# Level count of a cuboid and surface energy of the infinite-barrier electron gas

**Premises.** I take $N_e$ independent electrons of mass $m$ at zero temperature, two to an orbital. The potential is zero inside a cuboid with sides $a,b,c$ and infinite outside, so the energy $E$ that I count is kinetic energy. The volume is $V=abc$ and the surface area is $S=2(ab+bc+ca)$.

I label an orbital of energy $\hbar^2k^2/2m$ by its wave number $k$. The count per spin, $N(k)$, is the number of orbitals with wave number not exceeding $k$. By a large box I mean that the three sides grow in proportion to one length $L$, at fixed ratios and fixed electron density.

## Problem 1. Count the levels

*Express $N(k)$ through numbers of lattice points, and find the polynomial that results when each number is replaced by a volume, an area or a length.*

**Solution.** The orbitals that vanish on all six faces are products $\sin(\pi n_1x/a)\sin(\pi n_2y/b)\sin(\pi n_3z/c)$, with

$$k_{\mathbf n}^2=\pi^2\left(\frac{n_1^2}{a^2}+\frac{n_2^2}{b^2}+\frac{n_3^2}{c^2}\right),\qquad n_1,n_2,n_3\ge1 .$$

For each pair $n_1,n_2$ I count the allowed values of $n_3$, which gives a staircase:

$$N(k)=\sum_{n_1,n_2\ge1}\left\lfloor\frac{kc}{\pi}\sqrt{\max\left(0,\;1-\frac{\pi^2n_1^2}{k^2a^2}-\frac{\pi^2n_2^2}{k^2b^2}\right)}\right\rfloor .\tag{1}$$

To separate volume from boundary I extend the indices to all integers. For an even summable function $f$,

$$\sum_{n\ge1}f(n)=\frac12\left[\sum_{n\in\mathbb Z}f(n)-f(0)\right].$$

The condition $k_{\mathbf n}\le k$ is even in each index, so I apply this identity three times:

$$N=\tfrac18\left[G_{abc}-G_{ab}-G_{bc}-G_{ca}+G_a+G_b+G_c-1\right].$$

Here $G_{abc}$ is the number of integer points in the ellipsoid with semi-axes $ka/\pi$, $kb/\pi$, $kc/\pi$. The $G$ with two subscripts count the points in its sections by the coordinate planes, and those with one subscript count the points on its axes.

I replace $G_{abc}$ by the volume $4abc\,k^3/3\pi^2$, $G_{ab}$ by the area $ab\,k^2/\pi$, $G_a$ by the length $2ka/\pi$, and the others likewise. The result is the smooth count per spin,

$$\boxed{\bar N(k)=\frac{Vk^3}{6\pi^2}-\frac{Sk^2}{16\pi}+\frac{(a+b+c)\,k}{4\pi}-\frac18 .}\tag{2}$$

## Problem 2. Relate the polynomial to the staircase

*Show that all four coefficients of (2) are fixed by a Gaussian average of $N(k)$. Then find which terms describe the staircase without averaging.*

**Solution.** For a parameter $\tau>0$ with the dimension of an area I define

$$Z(\tau)=\sum_{\mathbf n}e^{-\tau k_{\mathbf n}^2}=2\tau\int_0^\infty k\,e^{-\tau k^2}N(k)\,dk .$$

The sum factorises into three one-dimensional sums. Poisson's summation formula turns each of them into

$$\sum_{n\ge1}e^{-\tau\pi^2n^2/a^2}=\frac{a}{2\sqrt{\pi\tau}}-\frac12+\frac{a}{\sqrt{\pi\tau}}\sum_{j\ge1}e^{-j^2a^2/\tau}.$$

As $\tau\to0$ the last term vanishes faster than any power of $\tau$. Up to terms of that kind, the product of the three factors is

$$Z\simeq\frac{V}{8(\pi\tau)^{3/2}}-\frac{S}{16\pi\tau}+\frac{a+b+c}{8\sqrt{\pi\tau}}-\frac18 .$$

The same average sends $k^p$ to $\Gamma(1+p/2)\,\tau^{-p/2}$, so inserting $\bar N$ for $N$ reproduces these four terms. Different powers of $k$ go into different powers of $\tau$, and therefore no other polynomial does so.

For the staircase itself I use Landau's lattice-point theorem. When a fixed ellipsoid is dilated by a factor $\lambda\to\infty$, the number of integer points in it differs from its volume by $O(\lambda^{3/2})$; for an ellipse the difference from the area is $O(\lambda^{2/3})$. With $\lambda$ proportional to $kL$, the decomposition of Problem 1 gives

$$N(k)=\frac{Vk^3}{6\pi^2}-\frac{Sk^2}{16\pi}+O\!\left((kL)^{3/2}\right).\tag{3}$$

The volume and surface terms thus hold for the unaveraged count of a large box. The edge term and the constant lie within the remainder of (3), so I claim them in the averaged sense.

## Problem 3. Find the cost of the wall at fixed particle number

*Put $N_e$ electrons into a large box and define $k_0$ by $N_e=Vk_0^3/3\pi^2$. Find the wave number $K$ of the highest occupied level and the part of $E$ proportional to $S$.*

**Solution.** The number $N_e$ lies between the values of $2N$ just below $K$ and at $K$. Both obey (3), so

$$N_e=\frac{VK^3}{3\pi^2}-\frac{SK^2}{8\pi}+O(L^{3/2}).$$

Expanding about $k_0$, I get $Vk_0^2(K-k_0)/\pi^2=Sk_0^2/8\pi$ at leading order, that is

$$K=k_0+\frac{\pi S}{8V}+O(L^{-3/2}).\tag{4}$$

I write the energy of each electron as $\hbar^2K^2/2m$ minus its distance below the top level. Electrons in the top level contribute nothing to the sum of these distances, so a partly filled top level needs no separate treatment:

$$E=\frac{\hbar^2}{2m}\left[N_eK^2-4\int_0^K k\,N(k)\,dk\right].$$

With (3) this becomes

$$E=\frac{\hbar^2}{m}\left[\frac{N_eK^2}{2}-\frac{VK^5}{15\pi^2}+\frac{SK^4}{32\pi}\right]+O(L^{3/2}).$$

The first two terms in the bracket have the derivative $K(N_e-VK^3/3\pi^2)$, which vanishes at $K=k_0$. Since $K-k_0=O(1/L)$, replacing $K$ by $k_0$ changes them by $O(L^3\cdot L^{-2})$ and changes the third term by $O(L^2\cdot L^{-1})$. Both changes fall within the remainder, and I am left with

$$E=\frac35N_e\frac{\hbar^2k_0^2}{2m}+\sigma_{\rm w}S+O(L^{3/2}),\qquad\boxed{\sigma_{\rm w}=\frac{\hbar^2k_0^4}{32\pi m}.}\tag{5}$$

I can trace the positive sign through the count. The surface term removes $Sk_0^2/8\pi$ occupied states below $k_0$, which together carry the energy $\hbar^2k_0^4S/32\pi m$. At fixed $N_e$ their electrons must be put back at the top of the distribution, where they carry $\hbar^2k_0^4S/16\pi m$. The difference is $\sigma_{\rm w}S$.

## Problem 4. Place the wall by neutrality

*Electrons fill the half-space $z>0$ up to the Fermi wave number $k_F$, with interior density $n=k_F^3/3\pi^2$. A uniform positive background of the same number density fills $z>d$. Find the distance $d$ for which the surface is neutral.*

**Solution.** I use the background to fix the electron number and the position of the wall, and I keep the potential flat for $z>0$. The orbitals are plane waves along the wall multiplied by $\sqrt2\sin k_zz$, so each carries the weight $1-\cos2k_zz$. The average of the cosine over the directions of $\mathbf k$ is $\sin(2kz)/2kz$. The electron density of both spins is then

$$\rho(z)=\frac1{\pi^2}\int_0^{k_F}k^2\left[1-\frac{\sin2kz}{2kz}\right]dk=n\left[1-\frac{3(\sin\xi-\xi\cos\xi)}{\xi^3}\right],$$

with $\xi=2k_Fz$. To find the number of electrons missing near the wall I need Dirichlet's integral,

$$\int_0^\infty\frac{\sin2kz}{2kz}\,dz=\frac{\pi}{4k}.\tag{6}$$

With a finite upper limit this integral is bounded by a constant times $1/k$, so dominated convergence lets me integrate over $z$ first:

$$\int_0^\infty[n-\rho(z)]\,dz=\frac1{\pi^2}\int_0^{k_F}k^2\,\frac{\pi}{4k}\,dk=\frac{k_F^2}{8\pi}.$$

This deficit per area equals the one given by the surface term of $2\bar N$. The background lacks $nd$ positive charges per area between $z=0$ and $z=d$. Neutrality requires $nd=k_F^2/8\pi$, hence

$$\boxed{d=\frac{3\pi}{8k_F}.}\tag{7}$$

The wall stands this far outside the edge of the background.

## Problem 5. Move the walls and find the surface energy

*Let the background be a large cuboid with sides $a,b,c$, holding $N_e=nV$ electrons. Put each wall a distance $d$ outside its face. With $E_F=\hbar^2k_F^2/2m$, find*

$$\sigma=\lim_{L\to\infty}\frac{E-\frac35N_eE_F}{S}.$$

**Solution.** The electrons now occupy a box of volume

$$V'=(a+2d)(b+2d)(c+2d)=V+Sd+O(L)$$

and area $S'=S+O(L)$. I apply (5) to this box, for which $k_0=k_F(V/V')^{1/3}$. Its first term becomes

$$\frac35N_eE_F\left(\frac{V}{V'}\right)^{2/3}=\frac35N_eE_F-PSd+O(L),$$

where

$$P=\frac25nE_F=\frac{\hbar^2k_F^5}{15\pi^2m}$$

is the pressure of the gas. In the second term of (5), replacing $k_0$ by $k_F$ and $S'$ by $S$ makes a change of $O(L)$. From here on I therefore evaluate $\sigma_{\rm w}$ at $k_F$, and for any fixed $d$ the limit is $\sigma_{\rm w}-Pd$.

At the neutral position (7) the gas has done the work $Pd=\hbar^2k_F^4/40\pi m$ per area on the receding wall. The surface energy is

$$\boxed{\sigma=\frac{\hbar^2k_F^4}{\pi m}\left(\frac1{32}-\frac1{40}\right)=\frac{\hbar^2k_F^4}{160\pi m}=\frac{\sigma_{\rm w}}5 .}\tag{8}$$

Equation (4), applied to the enlarged box, gives

$$K=k_F+\frac SV\left(\frac\pi8-\frac{k_Fd}{3}\right)+O(L^{-3/2}).$$

The bracket vanishes at $d=3\pi/8k_F$. The neutral wall position is thus also the one that removes the $1/L$ shift of the Fermi level.

## Problem 6. Recover the result from the half-space

*Derive (8) from the orbitals of Problem 4.*

**Solution.** I weight the density of each orbital with its energy and obtain the energy density

$$u(z)=\frac{\hbar^2}{2\pi^2m}\int_0^{k_F}k^4\left[1-\frac{\sin2kz}{2kz}\right]dk .$$

Its interior value is $u_\infty=\hbar^2k_F^5/10\pi^2m=\frac35nE_F$. By (6),

$$\int_0^\infty[u(z)-u_\infty]\,dz=-\frac{\hbar^2k_F^4}{32\pi m}.$$

The reference energy $\frac35N_eE_F$ assigns $u_\infty$ to the region $z>d$ occupied by the background, whereas this integral subtracts it from $z=0$ onward. I add back $u_\infty d$ and find

$$\sigma=\frac{\hbar^2k_F^4}{\pi m}\left(\frac3{80}-\frac1{32}\right)=\frac{\hbar^2k_F^4}{160\pi m},$$

in agreement with (8).

## Problem 7. Sum the levels of a film

*A laterally infinite background of thickness $t$ lies between walls a distance $t+2d$ apart. Find its energy per surface without smoothing the transverse levels.*

**Solution.** The transverse wave numbers are $jq$, with $q=\pi/(t+2d)$ and $j\ge1$. Subband $j$ is filled over a disc of squared radius $K^2-j^2q^2$ in the lateral wave vector. It holds $(K^2-j^2q^2)/2\pi$ electrons per area, whose mean energy is $\hbar^2(K^2+j^2q^2)/4m$.

For $M$ occupied subbands I need the sums

$$s_2=\sum_{j=1}^Mj^2=\frac{M(M+1)(2M+1)}6,\qquad s_4=\sum_{j=1}^Mj^4=s_2\,\frac{3M^2+3M-1}5 .$$

Setting the number of electrons per area equal to $nt$ gives

$$K^2=\frac{2\pi nt+q^2s_2}{M},$$

where $M$ is the integer for which $Mq\le K<(M+1)q$. The electron number increases monotonically with $K$, so this solution is unique. I subtract the bulk energy and divide by two for the two faces:

$$\sigma_t=\frac12\left[\frac{\hbar^2}{8\pi m}\left(MK^4-q^4s_4\right)-\frac35E_F\,nt\right].\tag{9}$$

## Problem 8. Apply the results to a Cs surface

*Represent Cs by this model with the given density parameter $r_s$ = 5.62 and the free-electron mass. Compare (1) with (2) at $k=k_F$ for a box with assumed sides of 4 nm, 5 nm and 6 nm. Find the wall cost, the wall displacement and the surface energy, and check them on films with assumed thicknesses of 1, 3, 10 and 30 nm.*

**Solution.** All the numbers below belong to the model. I define $r_s$ by $1/n=\frac{4\pi}3(r_sa_0)^3$, with $a_0$ the Bohr radius, so that

$$k_F=\frac{(9\pi/4)^{1/3}}{r_sa_0}.$$

This gives $n$ = 9.08 nm⁻³, $k_F$ = 6.45 nm⁻¹ and $E_F$ = 1.59 eV.

For the box I add the terms of (2) one after another and then carry out the sum (1).

| Count per spin at $k_F$ | Value |
|---|---|
| Volume term | 544.6 |
| With the surface term | 422.0 |
| All four terms | 429.5 |
| Staircase (1) | 425 |

The volume term overcounts by 120 orbitals. The two-term and four-term counts both lie within two percent of the staircase.

With the wall at the edge of the background, (5) gives $\sigma_{\rm w}$ = 211 mJ/m². Neutrality moves the wall out by $d$ = 0.183 nm. At the pressure $P$ = 0.923 GPa this releases $Pd$ = 168 mJ/m². In terms of the Hartree energy $E_h=\hbar^2/ma_0^2$, the remainder (8) is

$$\sigma=\frac{(9\pi/4)^{4/3}}{160\pi\,r_s^4}\,\frac{E_h}{a_0^2},$$

which is **$\sigma$ = 42.1 mJ/m²** for the infinite-barrier model of the Cs surface.

For the films I evaluate (9) with the walls at the neutral distance (7).

| $t$ (nm) | $M$ | $K/k_F$ | $\sigma_t$ (mJ/m²) | $\sigma_t/\sigma$ |
|---|---|---|---|---|
| 1 | 2 | 1.00132 | 38.90 | 0.9235 |
| 3 | 6 | 1.00106 | 41.78 | 0.9919 |
| 10 | 21 | 0.99995 | 42.17 | 1.0013 |
| 30 | 62 | 0.99999 | 42.12 | 1.0001 |

If I set $d=0$ for the thickest film, (9) gives 212 mJ/m², within two percent of the wall cost $\sigma_{\rm w}$. With the walls at the neutral distance, the same film reproduces the surface energy of 42.1 mJ/m² to better than one part in a thousand.

The plot below shows $\sigma_t$ from (9) against the thickness $t$ for $r_s$ = 5.62, with the walls at the neutral distance and the two thinnest films of the table marked. A new subband starts to fill each time $t$ grows by about $\pi/k_F$ = 0.487 nm, and $\sigma_t$ oscillates with this period. The oscillations about the half-space value $\sigma$ die away as the film thickens.

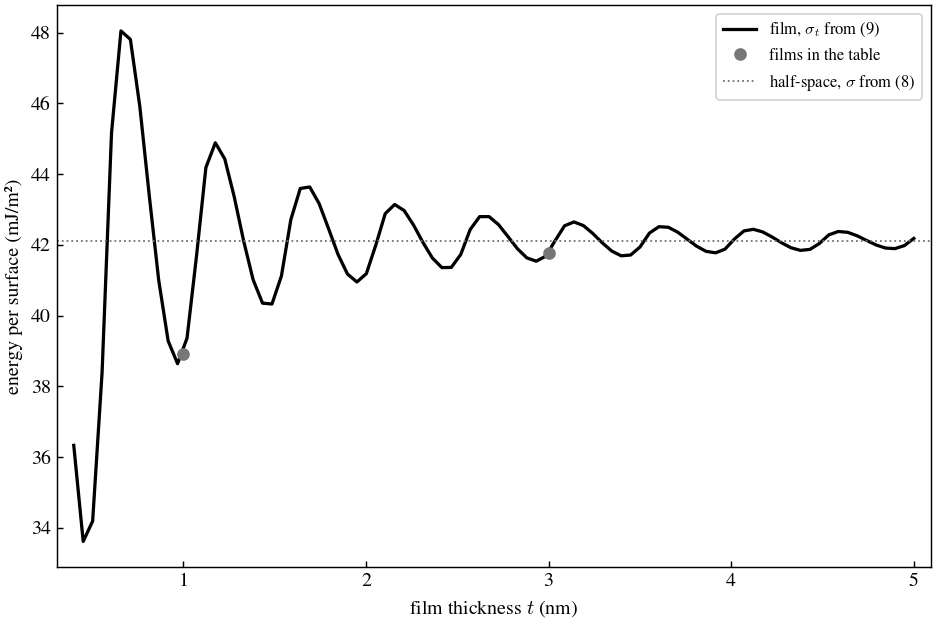

